## Can I get Mason's U from K and the maximum stable gain?

I have a small-signal model of a GaAs pHEMT in common source at 20 GHz, with port 1 at the gate and port 2 at the drain. Its admittance parameters, all assumed, are:

| Parameter | Real part (mS) | Imaginary part (mS) |
|---|---|---|
| $y_{11}$ | 1.0 | 15 |
| $y_{12}$ | −0.1 | −1.9 |
| $y_{21}$ | 58 | −10 |
| $y_{22}$ | 4.5 | 6 |

What are the stability factor $K$, the maximum stable gain (MSG) and Mason's unilateral gain $U$? Do the first two determine the third?

## Answer

No. You also need the phase of the complex gain ratio $A=y_{21}/y_{12}$.

**Definitions.** Port currents flow inward, and $g_{ij}=\operatorname{Re}y_{ij}$. For $y_{12},y_{21}\neq0$ and $g_{11}g_{22}\neq g_{12}g_{21}$,

$$K=\frac{2g_{11}g_{22}-\operatorname{Re}(y_{12}y_{21})}{|y_{12}y_{21}|},\qquad U=\frac{|y_{21}-y_{12}|^2}{4(g_{11}g_{22}-g_{12}g_{21})},\qquad \text{MSG}=|A|.$$

**Derivation.** The definition of $K$ gives

$$2g_{11}g_{22}=K|y_{12}y_{21}|+\operatorname{Re}(y_{12}y_{21}).$$

Writing out real and imaginary parts gives

$$2g_{12}g_{21}=\operatorname{Re}(y_{12}y_{21})+\operatorname{Re}(y_{21}y_{12}^*).$$

Subtract the second line from the first and double the result:

$$4(g_{11}g_{22}-g_{12}g_{21})=2\left[K|y_{12}y_{21}|-\operatorname{Re}(y_{21}y_{12}^*)\right].$$

Insert this into $U$ and divide numerator and denominator by $|y_{12}|^2$:

$$\boxed{U=\frac{|A-1|^2}{2\left(K|A|-\operatorname{Re}A\right)}}$$

With S-parameters, use $A=S_{21}/S_{12}$. For equal real reference impedances $Z_0$, $S=2(1+Z_0Y)^{-1}-1$, and the off-diagonal elements of the inverse are $-Z_0y_{21}$ and $-Z_0y_{12}$ over the same determinant.

**Numbers.**

- The products are $2g_{11}g_{22}=$ 9 mS², $\operatorname{Re}(y_{12}y_{21})=$ −24.8 mS² and $|y_{12}y_{21}|=$ 112 mS². The units cancel in $K=$ 0.302.
- The gain ratio has $\operatorname{Re}A=$ 3.65 and $\operatorname{Im}A=$ 30.7, so its phase is 83.2°. Its magnitude is $|A|=$ 30.9, or an MSG of 14.9 dB.
- The boxed formula gives $U=$ 83.5, or **19.2 dB**.

**Same K and MSG, different U.** Take a second model device with $y_{12}$, $y_{22}$ and $\operatorname{Im}y_{11}$ unchanged, but with $y_{21}'=j|A|y_{12}$. The gain ratio keeps its magnitude and now has a phase of 90°. To keep $K$ as well, set

$$g_{11}'=\frac{K|y_{12}y_{21}|+\operatorname{Re}(y_{12}y_{21}')}{2g_{22}},$$

which is 2.45 mS. Since $\operatorname{Re}A'=0$,

$$U'=\frac{|A|^2+1}{2K|A|},$$

which is 51.3, or 17.1 dB. The two devices share $K$ and MSG but differ in $U$.

Mason's $U$ falls as the phase of $A$ increases over the plotted range, while MSG stays constant. Both gains are plotted with $K=$ 0.302 and $|A|=$ 30.9 held fixed, and the vertical lines mark the phases of the two devices. Both devices have $U$ above MSG, but at larger phases $U$ drops below it.

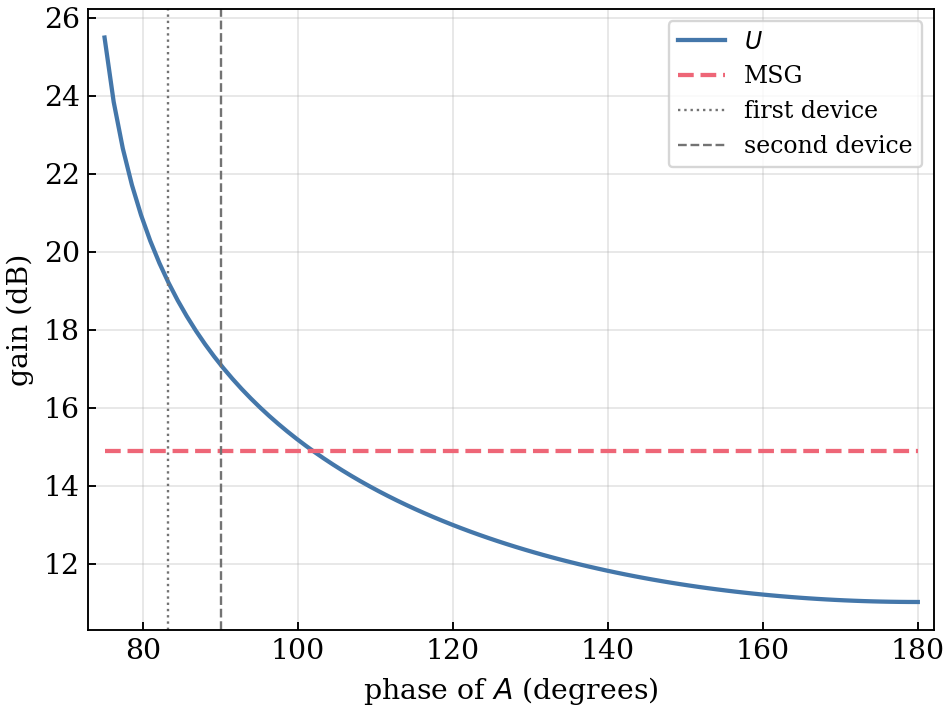

Conversely, if you know all three gain-plane quantities and $U\neq1$, expanding $|A-1|^2=|A|^2+1-2\operatorname{Re}A$ in the boxed formula gives

$$\operatorname{Re}A=\frac{2UK|A|-|A|^2-1}{2(U-1)}.$$

Together with $|A|$, this fixes the phase of $A$ up to its sign.